Parabolic grain growth during deposition: a lead film at room temperature

PROBLEM

A Pb film is deposited at the constant rate R = 0.5 nm/s on a flat substrate, up to a final thickness H = 500 nm. Film and substrate stay at T = 300 K. Room temperature is treated as a high homologous temperature for this film. In the model this means that the grain boundaries are mobile at every depth, both while the film grows and afterwards.

Data

One measured value is used, the Debye temperature of bulk Pb, Θ = 105 K (compiled value, listed by Wikipedia). The following are assumed parameters of the model:

- grain boundary energy per unit area, γ = 0.2 J/m²
- barrier for an atomic jump across a boundary, Q = 0.6 eV
- jump length, b = 0.3 nm
- thickness at coalescence, when the film becomes continuous, h₀ = 20 nm
- mean grain size at coalescence, D₀ = 30 nm

These five parameters are taken to be independent of rate and temperature. The numerical results rest on them, so they describe the model film and are not measured properties of Pb.

Conventions

The film thickness is h, and the time t is counted from the start of deposition, so h = Rt. A grain that covers the area A in plan view has the radius r defined by A = πr². The mean of r over all grains is ρ, and the mean grain size is the mean diameter D = 2ρ. The number of grains per unit substrate area is N. Boltzmann's constant is kB, and ħ is the reduced Planck constant.

Premises

1. From h₀ on, the grains are columns whose vertical boundaries run from the substrate to the free surface. Arriving atoms extend the grain on which they land, and no new grains nucleate.

2. All boundaries have the same energy γ and the same mobility M at every depth. Curvature alone drives them: the film surfaces stay flat, no grooves, solutes or particles hold the boundaries back, and the grains do not differ in surface, interface or strain energy. Three boundaries meet at each junction, and their tensions balance there.

3. A boundary moves by thermally activated jumps of atoms of volume b³. The attempt frequency is the Debye frequency ν = kBΘ/(2πħ). The boundary speed is taken to first order in the driving pressure.

4. Grains are treated in a mean-field way. A grain of radius r is assigned a number of sides n that is linear in r and equals 3 for a vanishing grain.

5. From h₀ on, the distribution of the relative radius u = r/ρ keeps a fixed shape P(u). This shape is taken to be Hillert's distribution,

P(u) = [8u/(2 − u)⁴] exp[−2u/(2 − u)] for 0 ≤ u < 2,   (1)

with P = 0 for u ≥ 2.

Questions

(a) Show that dD/dt = K/(2D), express K through M and γ, and find D as a function of h.

(b) Calculate K and the grain size at thicknesses of 50, 100, 200 and 500 nm. Find the local slope of ln D against ln h.

(c) A process calls for D* = 150 nm at the end of deposition. What rate gives this size at the original temperature? What temperature gives it at the original rate?

(d) How sensitive is the final grain size of the original process to small drifts of rate and temperature?

(e) The film of the original process waits for τ = 600 s at the deposition temperature before its grain size is measured. What size is found, and how can K still be extracted? How long may the wait be if D is to grow by no more than ε = 5 %?

SOLUTION

Part (a): the growth law

The derivation goes from a piece of boundary to a single grain, then to the mean over all grains, and finally from time to thickness.

Step 1. The driving pressure

Take a piece of boundary of height h, with length ds and curvature κ in plan view. Move it a small distance δ toward its centre of curvature. Its length falls by κ δ ds, so its energy falls by γ h κ δ ds. It sweeps the volume h δ ds. The driving pressure p is the energy released per volume swept:

p = γκ.   (2)

The height h has cancelled, because the energy released and the volume swept are both proportional to it. By premise 1, deposition makes the boundaries taller without shifting them in plan view. The boundary pattern therefore evolves as a two-dimensional network whose equation of motion does not contain the thickness.

Step 2. The mobility

An atom that crosses the boundary in the favoured direction releases the energy pb³. With the barrier placed midway along the jump, the forward barrier is Q − pb³/2 and the backward barrier is Q + pb³/2. One net jump per boundary atom advances the boundary by b. The speed is b times the difference of the two jump rates:

v = bν {exp[−(Q − pb³/2)/(kBT)] − exp[−(Q + pb³/2)/(kBT)]}
  = 2bν exp[−Q/(kBT)] sinh[pb³/(2kBT)].

To first order in p, the hyperbolic sine equals its argument. With equation (2) this gives

v = Mp = Mγκ,   M = [νb⁴/(kBT)] exp[−Q/(kBT)].   (3)

The unit of M is m⁴/(J·s), so that M times a pressure in J/m³ is a speed in m/s. The product Mγ has the unit m²/s, an area per time.

Step 3. The area of one grain

Count κ as positive where the grain is convex. Such a piece of boundary moves inward, so the grain area changes at the rate

dA/dt = −∫ v ds = −Mγ ∫ κ ds,

where the integral runs along all sides of the grain.

In one circuit of the grain, the tangent to its outline turns through 2π. Part of this turning occurs at the corners. Three equal tensions balance when they make angles of 2π/3 with each other, so the tangent turns by π − 2π/3 = π/3 at each of the n corners. The curved sides supply the rest:

∫ κ ds = 2π − nπ/3.

Substitution gives the von Neumann–Mullins law,

dA/dt = (π/3) Mγ (n − 6).   (4)

A grain with fewer than six sides shrinks, and a grain with more than six sides grows.

Step 4. The radius of one grain

Consider a large network, closed periodically so that it has no outer edge, with V junctions, E sides and F grains. Euler's relation for it is V − E + F = 0. Each side has two ends and each junction joins three sides, so V = 2E/3 and hence F = E/3. Each side belongs to two grains, so the mean number of sides per grain is 2E/F = 6.

Premise 4 makes n linear in r, with n = 3 at r = 0. The mean of r is ρ and the mean of n must be 6, which fixes the slope:

n = 3 + 3r/ρ.

Insert this in equation (4) and use dA/dt = 2πr dr/dt:

2πr dr/dt = πMγ (r/ρ − 1),

dr/dt = (Mγ/2)(1/ρ − 1/r).   (5)

Grains larger than the mean grow at the expense of grains smaller than the mean. The average of dA/dt over all grains is zero, as it must be for a network that covers a fixed area.

Step 5. The mean grain size

Since the total area is fixed, the mean size rises through the disappearance of grains. We therefore count how fast they disappear.

The number of grains per unit substrate area with radii between r and r + dr is f dr, where f = (N/ρ)P(u). Near r = 0 the distribution is P ≈ P′(0)u, where the prime denotes d/du. In the same limit equation (5) gives dr/dt ≈ −Mγ/(2ρu). The flux f dr/dt thus has a finite limit at r = 0, and this limit is the rate of change of N:

dN/dt = −N Mγ P′(0)/(2ρ²).   (6)

The grains cover the substrate, so Nπρ²⟨u²⟩ = 1, where ⟨u²⟩ is the mean of u². The fixed shape of P makes ⟨u²⟩ a constant. Then Nρ² is constant as well, and

(1/N) dN/dt = −(1/ρ²) d(ρ²)/dt.

Comparison with equation (6) gives d(ρ²)/dt = P′(0)Mγ/2. With D² = 4ρ² this becomes

d(D²)/dt = K, or dD/dt = K/(2D), with K = 2P′(0) Mγ.   (7)

The constant K is proportional to mobility times boundary energy, and the shape of the size distribution sets the numerical factor. Equation (1) has the initial slope P′(0) = 1/2, so in this model

K = Mγ = [γνb⁴/(kBT)] exp[−Q/(kBT)].   (8)

Step 6. Consistency of the size distribution

Premise 5 has to be compatible with the motion given by equation (5). First, P must have unit area and unit mean. The substitution x = 2u/(2 − u), or u = 2x/(2 + x), maps the range of u onto 0 ≤ x < ∞ and gives

P du = (1/4) x(2 + x) exp(−x) dx,   uP du = (1/2) x² exp(−x) dx.

Both expressions integrate to 1.

Second, grains are neither created nor lost at r > 0, so f must obey the continuity equation

∂f/∂t + ∂(f dr/dt)/∂r = 0.

Because Nρ² is constant, f is proportional to P(u)/ρ³. Equation (7) gives ρ dρ/dt = K/8. With these two facts and equation (5), the continuity equation becomes

K(3P + uP′) = 4Mγ d[(1 − 1/u)P]/du.

For K = Mγ it rearranges to

P′/P = (4 − 3u²)/[u(2 − u)²].

The logarithmic derivative of equation (1) is 1/u + 4/(2 − u) − 4/(2 − u)², which is the same expression when put over a common denominator. A film that starts with the distribution (1) therefore keeps it while its mean size follows equation (7).

Step 7. From time to thickness

At constant temperature K is constant. Integrate equation (7) from the moment of coalescence, t₀ = h₀/R, when D = D₀:

D² = D₀² + K(t − t₀).   (9)

At constant rate t − t₀ = (h − h₀)/R, so for h ≥ h₀

D² = D₀² + K(h − h₀)/R.   (10)

This is the parabolic growth law for a growing film. It takes the form D² = D₀² + Kh/R if h₀ is set to zero, or if h is redefined as the thickness added since coalescence.

Thickness enters equation (10) as a measure of elapsed time. Rate and temperature act through the single length L = K/R. Since the boundaries move as vertical walls, D is the same at every depth: the material next to the substrate had the grain size D₀ at coalescence, and it has coarsened along with the rest of the film.

Part (b): grain size against thickness

The thermal energy is kBT = 4.14 × 10⁻²¹ J = 25.85 meV. The reduced barrier, written y from here on, and the Boltzmann factor are

y = Q/(kBT) = 23.21,   exp(−y) = 8.33 × 10⁻¹¹.

The attempt frequency is

ν = kBΘ/(2πħ) = 2.19 × 10¹² s⁻¹.

The prefactor in equation (3) is

νb⁴/(kBT) = (2.19 × 10¹² s⁻¹)(8.10 × 10⁻³⁹ m⁴)/(4.14 × 10⁻²¹ J) = 4.28 × 10⁻⁶ m⁴/(J·s).

Multiplying by the Boltzmann factor gives the mobility, M = 3.56 × 10⁻¹⁶ m⁴/(J·s). Equation (8) then gives

K = [3.56 × 10⁻¹⁶ m⁴/(J·s)] × (0.2 J/m²) = 7.12 × 10⁻¹⁷ m²/s = 71.2 nm²/s,

L = K/R = (71.2 nm²/s)/(0.5 nm/s) = 142.5 nm.

Each nanometre of film thus adds 142.5 nm² to D².

The linearisation in Step 2 can be checked for a boundary whose radius of curvature is D₀/2. The pressure on it is p = 2γ/D₀ = 13.3 MPa, and the argument of the hyperbolic sine is pb³/(2kBT) = 0.0435. The hyperbolic sine exceeds this argument by 0.031 %.

At the final thickness, the time since coalescence is

(H − h₀)/R = (480 nm)/(0.5 nm/s) = 960 s.

Equation (10) gives

D² = 900 nm² + (71.2 nm²/s)(960 s) = 6.93 × 10⁴ nm²,

D = 263 nm.

To find the local slope on logarithmic axes, write equation (10) as

D² = L(h − hₑ),   hₑ = h₀ − D₀²/L.

Here hₑ is the thickness at which the straight line of D² against h extrapolates to zero. Differentiating ln D = (1/2) ln[L(h − hₑ)] gives

β = d(ln D)/d(ln h) = h/[2(h − hₑ)].

For the present data hₑ = 13.7 nm. The table lists D and β together with the surviving fraction of grains. By Step 5 this fraction is N/N₀ = D₀²/D², where N₀ is the value of N at coalescence.

h (nm) | time since coalescence (s) | D (nm) | β | N/N₀
20 | 0 | 30 | 1.58 | 1
50 | 60 | 71.9 | 0.688 | 0.174
100 | 160 | 111 | 0.579 | 0.0732
200 | 360 | 163 | 0.537 | 0.0339
500 | 960 | 263 | 0.514 | 0.0130

Of the grains present at coalescence, 1.30 % remain at the end of deposition. Because hₑ is positive here, β approaches 1/2 from above as the film thickens. A slope different from 1/2 on logarithmic axes is therefore compatible with parabolic growth. The plot that is straight over the whole range h ≥ h₀ is D² against h, and its slope is K/R.

Setting h₀ to zero while keeping D₀ would credit the boundaries with the extra time h₀/R = 40 s. This would overstate D by 25 % at h = 50 nm and by 2.0 % at h = 500 nm.

Equation (10) is compared with two simpler forms, the one with h₀ set to zero and the pure power law D = √(Kh/R), on logarithmic axes at R = 0.5 nm/s and T = 300 K. The full result starts from D₀ = 30 nm at coalescence, well below both, and its slope β falls from 1.58 there to 0.514 at h = 500 nm. The three curves draw together as the film thickens, so the state at coalescence matters mainly for thin films.

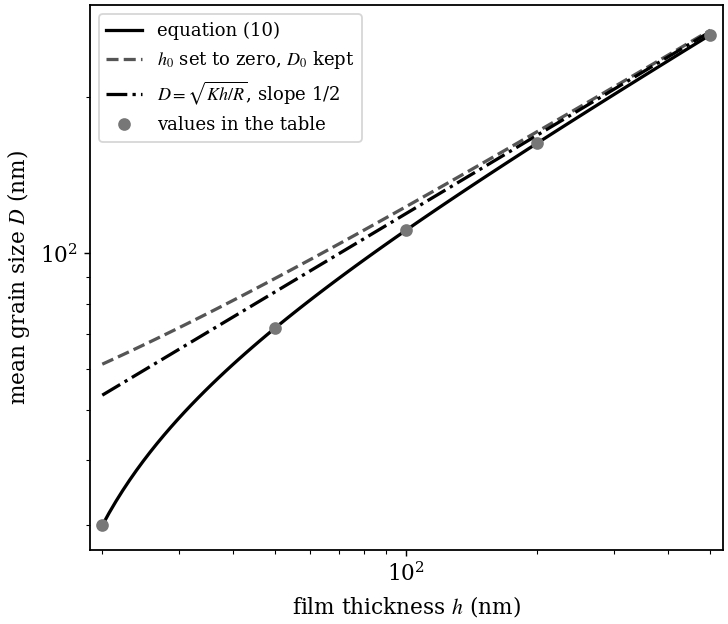

Part (c): reaching a target size

Equation (10) shows that the target D* at thickness H requires one particular value of L = K/R:

L* = (D*² − D₀²)/(H − h₀) = (21600 nm²)/(480 nm) = 45 nm.

At the original temperature K is unchanged, and the rate must be

R* = K/L* = (71.2 nm²/s)/(45 nm) = 1.58 nm/s.

This is 3.17 times the original rate. It shortens the time after coalescence to 303 s.

At the original rate, the growth constant must instead be lowered to

K* = RL* = (0.5 nm/s)(45 nm) = 22.5 nm²/s.

In equation (8) the factor 1/T is proportional to y, so K is proportional to y exp(−y). The new reduced barrier y* then satisfies K*/K = (y*/y) exp(y − y*), or

y* − y − ln(y*/y) = ln(K/K*) = 1.153.

The left side increases with y* for y* > 1, so there is a single root in that range. Numerical solution gives y* = 24.41, and

T* = Q/(kB y*) = 285.2 K.

In this model, cooling the film by 14.8 K has the same effect on the final grain size as multiplying the rate by 3.17.

Part (d): sensitivity to drifts

Let w = 1 − D₀²/D² be the fraction of D² that has been gained since coalescence. At the end of the original process w = 0.987. At fixed thickness, the gain D² − D₀² is proportional to K/R. To first order in small changes δK and δR,

2D δD = (D² − D₀²)(δK/K − δR/R).

Equation (8) gives ln K = constant − ln T − Q/(kBT), and hence

d(ln K)/dT = −1/T + Q/(kBT²) = (y − 1)/T.

Combining the two results gives

δD/D = (w/2)[(y − 1) δT/T − δR/R].

The rate coefficient is −w/2 = −0.494, so a rate that is 1 % too high lowers D by 0.49 %. The temperature coefficient is

(w/2)(y − 1)/T = 0.494 × 22.2/(300 K) = 0.0365 K⁻¹,

so D rises by 3.65 % per kelvin. The two drifts cancel when δR/R = (y − 1) δT/T, which calls for a rate increase of 7.40 % per kelvin of warming.

Part (e): growth after deposition

The deposition flux appears nowhere in Steps 1 to 6. Under the same premises, equation (9) therefore continues to hold when the flux is turned off. After a wait τ at the deposition temperature, the measured size Dₘ of a film of thickness h is given by

Dₘ² = D₀² + K[(h − h₀)/R + τ].   (11)

For h = H,

Dₘ² = 6.93 × 10⁴ nm² + (71.2 nm²/s)(600 s) = 1.12 × 10⁵ nm²,

Dₘ = 335 nm.

If this size were inserted in equation (10) with the wait ignored, the apparent growth constant would be

Kₐ = R(Dₘ² − D₀²)/(H − h₀) = K[1 + Rτ/(H − h₀)] = 116 nm²/s,

which is 1.62 times the true constant of the model.

A thickness series removes this error. When every film has the same wait, the term Kτ in equation (11) shifts the line of Dₘ² against h and leaves its slope K/R unchanged. For example, a film of thickness 200 nm has a total time of 960 s since coalescence after the same wait, and Dₘ = 263 nm. This equals the size of the 500 nm film at the end of deposition, because the two times are equal. The two films measured after the wait give

K = R Δ(Dₘ²)/Δh = (0.5 nm/s)(4.275 × 10⁴ nm²)/(300 nm) = 71.2 nm²/s,

where Δ denotes the difference between the two films. This evaluation needs no value of D₀, h₀ or τ.

The wait also limits what a higher rate can achieve. As R tends to infinity, equation (11) tends to the lower bound

Dₘ = √(D₀² + Kτ) = 209 nm.

This bound exceeds the target of 150 nm. With a wait of 600 s at 300 K, no deposition rate gives the target size at the time of measurement.

Finally, let D be the size at the end of deposition. Equation (11) reads Dₘ² = D² + Kτ, so the condition Dₘ ≤ (1 + ε)D becomes

τ ≤ [(1 + ε)² − 1] D²/K.   (12)

For the original process the longest permitted wait is

0.1025 × (6.93 × 10⁴ nm²)/(71.2 nm²/s) = 99.7 s.

Equation (12) also separates the two processes of part (c), which end deposition with the same grain size. The faster process at 300 K permits a wait of 32.4 s. The cooler process, with the film kept at 285.2 K, permits 102 s. The ratio of these waits is K/K*, so within premises 1 to 5 the cooled film stays inside the tolerance 3.17 times as long.